Band-centre and band-edge anomalies of the Anderson chain

CONVENTIONS AND RESULT

The chain. Non-interacting electrons occupy one orbital per site of an infinite chain with hopping energy t > 0 and site energies εₙ. The amplitudes at energy E obey

t(ψₙ₊₁ + ψₙ₋₁) + εₙψₙ = Eψₙ.   (1)

The εₙ are independent and identically distributed, bounded, and symmetric about zero, with variance s² > 0. Put vₙ = εₙ/t and σ = s/t. Weak disorder means σ → 0 at a fixed shape of the distribution, so that vₙ = O(σ). For the box distribution on −W/2 ≤ ε ≤ W/2 the variance is s² = W²/12. Angle brackets denote the disorder average, and ≃ marks the leading order in σ. The clean chain has the band E = 2t cos k, with 0 ≤ k ≤ π.

Which length is meant. By Furstenberg's theorem on products of independent random matrices, the Lyapunov exponent

γ = lim (1/2n) ln(ψₙ² + ψₙ₋₁²), n → ∞,

exists with probability one for a fixed real starting pair, and is positive and non-random. Any other norm of the pair gives the same limit. The localization length is ξ = 1/γ, in lattice spacings. It refers to the amplitude; the length for |ψ|² is ξ/2.

Why half filling selects E = 0. The substitution ψₙ → (−1)ⁿψₙ turns (1) into the same equation with E and all εₙ reversed in sign. The disorder is symmetric, so γ and the mean density of states are even in E. With one electron per site and two spin states, the Fermi level is therefore E = 0. The two band edges have the same γ, and it suffices to treat E = 2t.

What is to be shown. At the band centre,

γ ≃ [Γ(3/4)/Γ(1/4)]² σ² = 0.1142 σ²,   (2)

which for box disorder is ξ ≃ 105.0 t²/W², whereas a uniformly distributed phase would give 96 t²/W². At the band edge,

γ ≃ [6^(1/3) √π / (2Γ(1/6))] σ^(2/3) = 0.289 σ^(2/3).   (3)

Two integrals for later use. Define K₀ = ∫₀¹ dq/√(1 − q⁴) and K₂ = ∫₀¹ q² dq/√(1 − q⁴). Taking q⁴ as the variable turns them into Euler beta integrals, K₀ = B(1/4, 1/2)/4 and K₂ = B(3/4, 1/2)/4. With Γ(5/4) = Γ(1/4)/4,

K₂/K₀ = 4[Γ(3/4)/Γ(1/4)]².   (4)

ROUTE A. DIFFUSION OF THE PHASE AT REAL ENERGY

A1. Where the phase comes from. For 0 < k < π, define an amplitude Aₙ > 0 and a phase θₙ by

ψₙ = Aₙ sin θₙ,  ψₙ₋₁ = Aₙ sin(θₙ − k).

The amplitude is a norm of the pair, so γ is the mean increment of ln Aₙ. The overall sign of ψ does not affect γ, so θ is taken modulo π. Write θ′ = θₙ₊₁ − k and u = vₙ/sin k. The definition at site n + 1 gives ψₙ = Aₙ₊₁ sin θ′ and ψₙ₊₁ = Aₙ₊₁ sin(θ′ + k), while (1) gives ψₙ₊₁ = Aₙ[sin(θₙ + k) − vₙ sin θₙ]. Expanding the sines and comparing, with θ = θₙ,

Aₙ₊₁ sin θ′ = Aₙ sin θ,  Aₙ₊₁ cos θ′ = Aₙ(cos θ − u sin θ).

The quotient of these equations is cot θ′ = cot θ − u, so dθ′/du = sin²θ′. The sum of their squares is (Aₙ₊₁/Aₙ)² = 1 − u sin 2θ + u² sin²θ. To second order in u,

θₙ₊₁ = θ + k + u sin²θ + u² sin³θ cos θ,   (5)

ln(Aₙ₊₁/Aₙ) = −(u/2) sin 2θ + (u²/8)(1 − 2 cos 2θ + cos 4θ).

A2. Why the averages factorize. The phase θₙ is built from the site energies to the left of n and is independent of vₙ. The term linear in u thus averages to zero, and in the stationary distribution of the phase

γ ≃ [σ²/(8 sin²k)] ⟨1 − 2 cos 2θ + cos 4θ⟩.   (6)

The prefactor is already of order σ², so the distribution is needed in the limit σ → 0.

A3. When the phase may be taken as uniform. Insert (5) into exp(2imθₙ₊₁), with m an integer, and average. Stationarity requires

[1 − exp(2imk)] ⟨exp(2imθ)⟩ = O(σ²).

A harmonic therefore vanishes with σ unless mk is a multiple of π. Equation (6) contains the harmonics m = 1 and m = 2. Both vanish at any fixed k other than 0, π/2 and π, and then

γ ≃ σ²/(8 sin²k) = s²/[2(4t² − E²)].   (7)

Continued to E = 0, this would give γ = σ²/8, or ξ = 96 t²/W² for box disorder. But at k = π/2 the bracket vanishes for m = 2, and the argument puts no constraint on ⟨cos 4θ⟩. At the edges (7) diverges. These resonant energies need their own stationary distributions.

A4. Why two steps are taken at the centre. At k = π/2 we have u = vₙ, and two clean steps advance θ by π, which returns it to its starting value. The change over two steps is therefore small. In the second step the angle is θ + π/2 to lowest order, so sin θ is replaced by cos θ and cos θ by −sin θ. Applying (5) twice gives, modulo π,

δθ = vₙ sin²θ + vₙ₊₁ cos²θ + vₙ² sin³θ cos θ − vₙ₊₁² cos³θ sin θ,

together with a term in vₙvₙ₊₁, whose mean is zero, and terms of third order. To order σ² the mean and the mean square of δθ at given θ are

a(θ) = −(σ²/4) sin 4θ,

D(θ) = σ²(sin⁴θ + cos⁴θ) = (σ²/4)(3 + cos 4θ).

Both are proportional to σ², so σ will cancel from the stationary equation. This is why the distribution stays non-uniform however weak the disorder is.

A5. The stationary density. For any smooth function f of period π, stationarity and Taylor's formula give ⟨a f′ + D f″/2⟩ = 0 at leading order; primes on functions denote derivatives. Write the average as an integral over a density P(θ) and integrate by parts. The result is the stationary Fokker–Planck equation, which says that the current

J = aP − (DP)′/2

is constant. Since a = D′/4, the current can be written as J = −(√D/2)(√D P)′. Divide by √D and integrate over one period. The right side gives zero, because √D P is periodic, and the left side gives J times a positive integral. Hence J = 0 and

P(θ) ∝ 1/√(3 + cos 4θ).   (8)

The density is √2 times as large at θ = π/4 as at θ = 0.

A6. The average at the centre. The density (8) has period π/2, so ⟨cos 2θ⟩ = 0. With 1 + cos 4θ = 2 cos²2θ, equation (6) becomes γ ≃ (σ²/4)⟨cos²2θ⟩. By symmetry the average can be taken over 0 ≤ θ ≤ π/4. Put q = cos 2θ. Then 3 + cos 4θ = 2(1 + q²) and |dθ| = dq/[2√(1 − q²)], so the weight is proportional to dq/√(1 − q⁴). Therefore

γ ≃ (σ²/4) K₂/K₀,

and (4) turns this into (2).

A7. Where the power 2/3 comes from. At E = 2t the variables of A1 fail, because sin k = 0. Equation (1) now reads

ψₙ₊₁ − ψₙ = ψₙ − ψₙ₋₁ − vₙψₙ.

Introduce a scale λ, to be chosen, and redefine amplitude and phase by ψₙ = Aₙ sin θₙ and ψₙ − ψₙ₋₁ = λAₙ cos θₙ. With xₙ = cot θₙ, one step consists of a random shift followed by a fixed map:

x′ = xₙ − vₙ/λ,  ψₙ₊₁ = ψₙ(1 + λx′),  xₙ₊₁ = x′/(1 + λx′).   (9)

The shift has variance σ²/λ², and the map produces a drift −λx². The two are of the same order when λ³ is of order σ². We choose

λ = (σ²/2)^(1/3),

so that the variance of the shift is 2λ. The mean change of a function f(x) in one step is then λLf at leading order, where

Lf = f″ − x²f′.

Large x does not spoil this expansion. In terms of the angle, d/dx = −sin²θ d/dθ and −x² d/dx = cos²θ d/dθ, and both have smooth, bounded coefficients.

A8. Why the current does not vanish at the edge. The condition ⟨Lf⟩ = 0 gives (P′ + x²P)′ = 0 for the density P(x), that is,

P′ + x²P = C,

with a constant current −C. The homogeneous solution exp(−x³/3) diverges as x → −∞ and cannot be normalized. It must be excluded, and C cannot be zero. The remaining solution is C times the integral of exp[(y³ − x³)/3] over y < x. Putting y = x − w and completing the square,

P(x) = C ∫₀^∞ exp[−w(x − w/2)² − w³/12] dw.   (10)

For large |x| the integral is governed by w of order 1/x², and P tends to C/x². The density of the angle is (1 + x²)P. It equals C at θ = 0 and 3^(−2/3)Γ(1/3) C = 1.29 C at θ = π/2, so it too is non-uniform.

To normalize (10), do the Gaussian integral over x first and use

∫₀^∞ w^(ν−1) exp(−w³/12) dw = 12^(ν/3) Γ(ν/3)/3.   (11)

With ν = 1/2 this gives

1/C = √π 12^(1/6) Γ(1/6)/3.   (12)

A9. Why a principal value appears. By (9), ln|ψ| grows by λx per step, but the tails C/x² make the integral of xP diverge at each end. The amplitude settles how the ends are to be treated. We have ln A = ln|ψ| + φ(x), with φ = ln(1 + x²)/2, so the mean increment of ln A at given x is λ times

x + Lφ = x/(1 + x²) + (1 − x²)/(1 + x²)².

This function is bounded, so its average converges and can be computed as the limit of integrals from −X to X. The equation for P gives P Lφ = (Pφ′ − Cφ)′. The contribution of Cφ cancels between the two limits because φ is even, and Pφ′ tends to zero. What remains is

γ ≃ λ lim ∫ xP(x) dx, taken from −X to X, with X → ∞.

A10. The average at the edge. Insert (10). For each w > 0 the Gaussian is centred at w/2 > 0, so its first moment over the symmetric interval is positive and increases with X. Monotone convergence allows the x integral to be done first, and it gives (w/2)√(π/w). Using (11) with ν = 3/2, and then (12),

γ/λ ≃ (C√π/2) 12^(1/2) Γ(1/2)/3 = 12^(1/3) √π/(2Γ(1/6)).

Multiplication by λ = 2^(−1/3) σ^(2/3) gives (3).

A11. What the current counts. Each passage of x through infinity is a change of sign of ψ, and there are λC of them per site. By Sturm's oscillation theorem for (1) with t > 0, the number of sign changes equals the number of eigenvalues above E. The fraction of states above the clean band edge is therefore

N₊ ≃ λC = √3 γ/π,   (13)

where the last form follows by comparing (12) with (3).

ROUTE B. THE GREEN'S FUNCTION AT COMPLEX ENERGY

B1. The continued fraction. Let Hₙ be the Hamiltonian of (1) restricted to the sites 1 to n, and let ζ = E + iη with η > 0. Expanding dₙ = det(ζ − Hₙ) along its last row gives dₙ = (ζ − εₙ)dₙ₋₁ − t²dₙ₋₂. Let gₙ be t times the diagonal element of (ζ − Hₙ)⁻¹ at the end site n. By Cramer's rule gₙ = t dₙ₋₁/dₙ, so that

gₙ = 1/(ζ/t − vₙ − gₙ₋₁),  g₀ = 0.   (14)

Iterating (14) produces a continued fraction in the site energies. Since Hₙ is Hermitian, Im gₙ < 0 and |gₙ| ≤ t/η. As n grows, the distribution of gₙ tends to that of the end-site Green's function of a half-infinite chain, so averages at n and n − 1 become equal. Also, gₙ₋₁ is independent of vₙ.

B2. How γ is read from it. The product g₁g₂…gₙ equals tⁿ/dₙ, and dₙ is the product of the factors ζ − E′ over the eigenvalues E′ of Hₙ. Taking logarithms and dividing by n gives

Ω(ζ) = −⟨ln g⟩ = ∫ ln[(ζ − E′)/t] dN(E′),

where N(E′) is the fraction of states below E′ and the argument of ζ − E′ lies between 0 and π. As η → 0 the real part tends to γ(E), by the Thouless formula for a chain with nearest-neighbour hopping. In the imaginary part each state above E contributes π and each state below contributes zero. Thus

Ω(E + i0) = γ + iπN₊,   (15)

with N₊ the fraction of states above E.

B3. A bounded variable at the centre. For E = 0 put p = ig and b = η/t + ivₙ. Then Re p > 0, and (14) becomes pₙ = 1/(pₙ₋₁ + b). Define

r = (1 − p)/(1 + p).

This maps the right half-plane onto the disc |r| < 1, so every moment μₘ = ⟨rᵐ⟩ obeys |μₘ| ≤ 1. With β = b(1 + rₙ₋₁)/2, the recursion takes the forms

rₙ = −(rₙ₋₁ − β)/(1 + β),

1/pₙ = (1 + β)(1 + rₙ)/(1 + rₙ₋₁).

Take the logarithm of the modulus in the second form and average. The terms in 1 + rₙ and 1 + rₙ₋₁ cancel, leaving Re Ω = Re⟨ln(1 + β)⟩. Since |β| ≤ |b|, the logarithm can be expanded with a remainder bounded uniformly in η. Now let η → 0, so that ⟨b⟩ → 0 and ⟨b²⟩ → −σ². This gives

γ ≃ (σ²/8) Re(1 + 2μ₁ + μ₂).   (16)

B4. A difference equation for the moments. Replacing p by 1/p reverses the sign of r. Hence (−1)ᵐrₙᵐ is the function rᵐ evaluated at pₙ₋₁ + b, and it can be expanded in b by Taylor's formula. With d/dp = −(1/2)(1 + r)² d/dr,

d²(rᵐ)/dp² = (m/4)[(m − 1)rᵐ⁻² + (4m − 2)rᵐ⁻¹ + 6m rᵐ + (4m + 2)rᵐ⁺¹ + (m + 1)rᵐ⁺²].

The first-order term averages to zero as η → 0, and the average of the expansion is

(−1)ᵐμₘ = μₘ − (mσ²/8)[(m − 1)μₘ₋₂ + (4m − 2)μₘ₋₁ + 6mμₘ + (4m + 2)μₘ₊₁ + (m + 1)μₘ₊₂] + O(σ³).

For odd m this says μₘ = O(σ²). For even m the terms of order one cancel, which is how the resonance appears in this route, and the bracket itself must vanish as σ → 0. Dropping the odd moments and writing cⱼ for the limit of μ₂ⱼ, we obtain

(2j − 1)cⱼ₋₁ + 12j cⱼ + (2j + 1)cⱼ₊₁ = 0,  j ≥ 1,  c₀ = 1.   (17)

Equation (16) reduces to γ ≃ (σ²/8) Re(1 + c₁).

B5. Where the second boundary condition comes from. Equation (17) is of second order, and c₀ = 1 supplies one condition. For large j its characteristic equation is ρ² + 6ρ + 1 = 0, with roots −3 ± 2√2. By the Poincaré–Perron theorem there is one solution whose successive ratios tend to each root. One root has modulus above 1, and the corresponding growth is forbidden by |cⱼ| ≤ 1. The moments are therefore the decaying, or minimal, solution, which c₀ = 1 fixes uniquely.

Dividing (17) by cⱼ gives cⱼ/cⱼ₋₁ = −(2j − 1)/[12j + (2j + 1)cⱼ₊₁/cⱼ]. By Pincherle's theorem, iteration of this relation converges to the ratio of the minimal solution:

c₁ = −1/(12 − 3²/(24 − 5²/(36 − 7²/(48 − …)))).   (18)

For box disorder ξW²/t² ≃ 96/(1 + c₁). The first three convergents of (18) give 104.727, 105.035 and 105.045 for this number.

B6. Summing the continued fraction. Let Q(y) = 1 − 6y + y², whose smaller zero is y₀ = 3 − 2√2, and define

Iⱼ = ∫ yʲ dy/√(yQ), taken from 0 to y₀.

Direct differentiation gives

d[y^(j−1/2) √Q]/dy = yʲ⁻¹[(2j − 1) − 12j y + (2j + 1)y²]/[2√(yQ)].

For j ≥ 1 the function being differentiated vanishes at both ends of the interval. Integration then shows that (−1)ʲIⱼ satisfies (17). This solution is bounded, since Iⱼ ≤ y₀ʲI₀. By uniqueness cⱼ = (−1)ʲIⱼ/I₀, and 1 + c₁ = (I₀ − I₁)/I₀.

Substitute q = 2√y/(1 − y), which runs from 0 to 1. Then Q = (1 − y)²(1 − q²) and √(1 + q²) = (1 + y)/(1 − y), from which

dy/√(yQ) = dq/√(1 − q⁴),  1 − y = 2[√(1 + q²) − 1]/q².

The first relation gives I₀ = K₀. The second gives the integrand of I₀ − I₁, which splits as

(1 − y)/√(1 − q⁴) = 2q²/√(1 − q⁴) + 2 d/dq [(√(1 − q⁴) − √(1 − q²))/q].

The last square bracket vanishes at q = 0 and at q = 1, so I₀ − I₁ = 2K₂. Hence c₁ = 2K₂/K₀ − 1 = −0.08611 and γ ≃ (σ²/4)K₂/K₀. By (4), this is (2).

B7. Scaling at the edge. At ζ = 2t the clean recursion (14) has the double fixed point g = 1. To expand about it, write

1/g = 1 + λx,  ζ = 2t + iλ²th,  λ = (σ²/2)^(1/3),

with h > 0 held fixed. In this route x is complex, and Im g < 0 means Im x > 0. Equation (14) becomes

xₙ = xₙ₋₁/(1 + λxₙ₋₁) − vₙ/λ + iλh.   (19)

With this choice of λ, the nonlinear term −λx², the variance 2λ of vₙ/λ and the term iλh are all of first order in λ. We take as a premise that the moments of x stay bounded as λ → 0 at fixed h. Then Ω = ⟨ln(1 + λx)⟩ ≃ λ⟨x⟩.

B8. One function for all the moments. Define Φ(κ) = ⟨exp(iκx)⟩ for κ ≥ 0. Because Im x > 0, we have |Φ| ≤ 1. Also Φ(0) = 1, Φ′(0) = i⟨x⟩ and Φ″ = −⟨x² exp(iκx)⟩. Insert (19) into the exponential. The average over vₙ factors out and equals 1 − λκ² to first order in λ. Equality of the averages at n and n − 1 then requires

⟨(−iκx² − κh − κ²) exp(iκx)⟩ = 0.

After division by κ this is

Φ″ = −i(κ + h)Φ.   (20)

B9. Which Airy function. Put ω = exp(−iπ/6), so that ω³ = −i. The solutions of (20) are combinations of Ai(ω(κ + h)) and Bi(ω(κ + h)). Along the ray of argument −π/6, Ai decays and Bi grows without bound. The bound |Φ| ≤ 1 removes Bi, and Φ(0) = 1 fixes the factor:

Φ(κ) = Ai(ω(κ + h))/Ai(ωh).

Since ⟨x⟩ = −iΦ′(0) and −iω = exp(−2πi/3),

Ω ≃ λ exp(−2πi/3) Ai′(ωh)/Ai(ωh).   (21)

Now let h → 0, taking as a second premise that this limit may be exchanged with σ → 0. With Ai′(0)/Ai(0) = −3^(1/3)Γ(2/3)/Γ(1/3),

Ω ≃ exp(iπ/3) (3/2)^(1/3) [Γ(2/3)/Γ(1/3)] σ^(2/3).

By (15), γ is the real part, which carries the factor cos(π/3) = 1/2. Legendre's duplication formula, Γ(1/6)Γ(2/3) = 2^(2/3)√π Γ(1/3), converts it into (3). The imaginary part gives πN₊ = γ tan(π/3) = √3 γ, which reproduces (13) without counting sign changes.

WHAT EACH ROUTE ASSUMES

Premises in common. Both routes use (1) on an infinite chain, with fixed nearest-neighbour hopping and no interaction between electrons. Independence of the site energies lets the averages factorize. Their zero mean removes the terms of first order, and their boundedness controls the Taylor remainders. The variance is the one property of the distribution that survives in (2) and (3); the box shape enters through s² = W²/12. The small parameter is σ at the centre and λ at the edge.

Premises of Route A. The energy is real throughout. The phase is assumed to have a stationary distribution, with averages along the chain equal to averages over it. The small random steps are replaced by their mean and mean square, which is the diffusion limit. The constant of integration in the stationary equation is fixed by periodicity at the centre and by normalizability at the edge. The principal value is derived in A9 and is no further assumption. This route yields the densities (8) and (10) themselves, and needs neither complex energies nor the Thouless formula.

Premises of Route B. The energy has a positive imaginary part, and γ is recovered through the Thouless formula. No equation for a probability density is solved. The unwanted solution is removed by the sign of Im g, which gives |cⱼ| ≤ 1 at the centre and |Φ| ≤ 1 at the edge. At the centre, the bound |r| < 1 allows η → 0 to be taken before σ → 0. At the edge the limits are taken in the opposite order, and the two premises stated in B7 and B9 are needed: bounded moments of x, and exchange of the limits.

Where the routes meet. For real E = 0 the definitions of A1 give gₙ₋₁ = ψₙ₋₁/ψₙ = −cot θₙ, so that r = −exp(−2iθ). The moments cⱼ thus correspond to the Fourier coefficients ⟨cos 4jθ⟩ of (8). Quadrature over (8) gives ⟨cos 4θ⟩ = −0.08611 and ⟨cos 8θ⟩ = 0.01109; the minimal solution of (17) gives c₁ = −0.08611 and c₂ = 0.01109. The negative first coefficient lowers γ, and lengthens ξ by the factor 1/(1 + c₁) = 1.094.

How close to the centre E must be. For small E we have k = π/2 − E/(2t) to first order, so the two-step drift in A4 gains the term −E/t. The drift and mean square due to disorder are of order σ², so (2) requires |E| ≪ s²/t. For |E| ≫ s²/t, the relation in A3 makes |⟨cos 4θ⟩| at most of order s²/(t|E|), and (7) is restored.

How close to the edge E must be. Put E = 2t + λ²tΔ. This replaces h by h − iΔ in (21), so (3) requires |Δ| ≪ 1, that is, |E − 2t| ≪ λ²t. Inside the band, for large negative Δ and h → 0, the argument of the Airy function is z = |Δ| exp(iπ/3). The asymptotic form Ai′(z)/Ai(z) ≈ −√z − 1/(4z) then gives γ ≈ λ/(4|Δ|). Since sin²k ≈ λ²|Δ| and σ² = 2λ³, this is (7). Formula (21) therefore joins the edge value to the law that holds inside the band.

The Airy result (21) is compared below with the in-band law (7), both plotted as γ/λ against |Δ| for Δ < 0 and h → 0; in these variables neither depends on σ. The two curves merge for |Δ| ≫ 1. Towards the edge, (7) crosses the edge value at |Δ| = 0.69 and diverges, whereas (21) levels off at γ/λ = 0.365, the value given by (3).

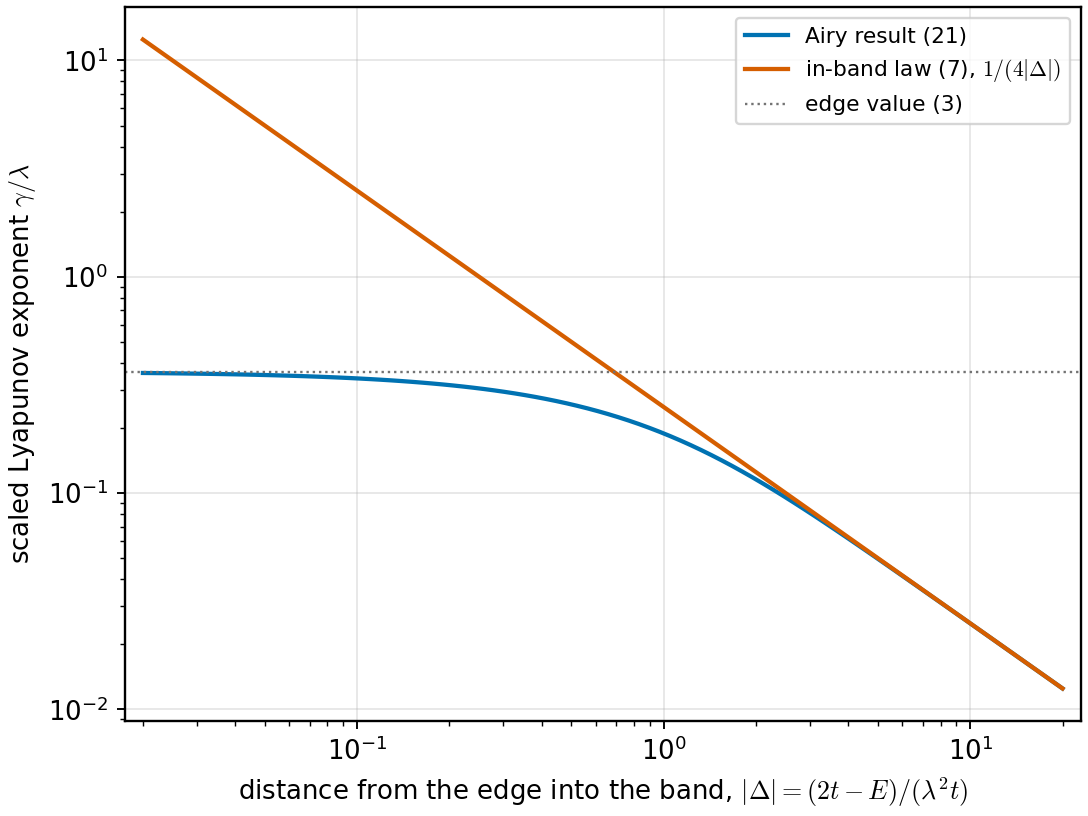

A MODEL OF A HALF-FILLED Au CHAIN

Parameters. Model a monatomic Au chain by (1), assuming one orbital and one electron per atom. The assumed parameters are a hopping energy t = 2 eV, box disorder of width W = 0.4 eV and an atomic spacing of 0.3 nm. The numbers that follow are leading-order results for this model. The parameters give s = 115 meV, σ = 0.0577 and λ = 0.119.

At the Fermi level. Half filling puts the Fermi level at E = 0, where (2) gives ξ = 2626 spacings, or 788 nm. A uniform phase would give 720 nm. The energy scale of this anomaly is s²/t = 6.67 meV.

At the band edge. Equation (3) gives ξ = 23.1 spacings, or 6.94 nm, and the energy scale is λ²t = 28.1 meV. By (13), a fraction 0.0238 of the states lies above 2t, and by symmetry the same fraction lies below −2t. Halving W multiplies ξ by 4 at the Fermi level and by 2^(2/3) at the edge.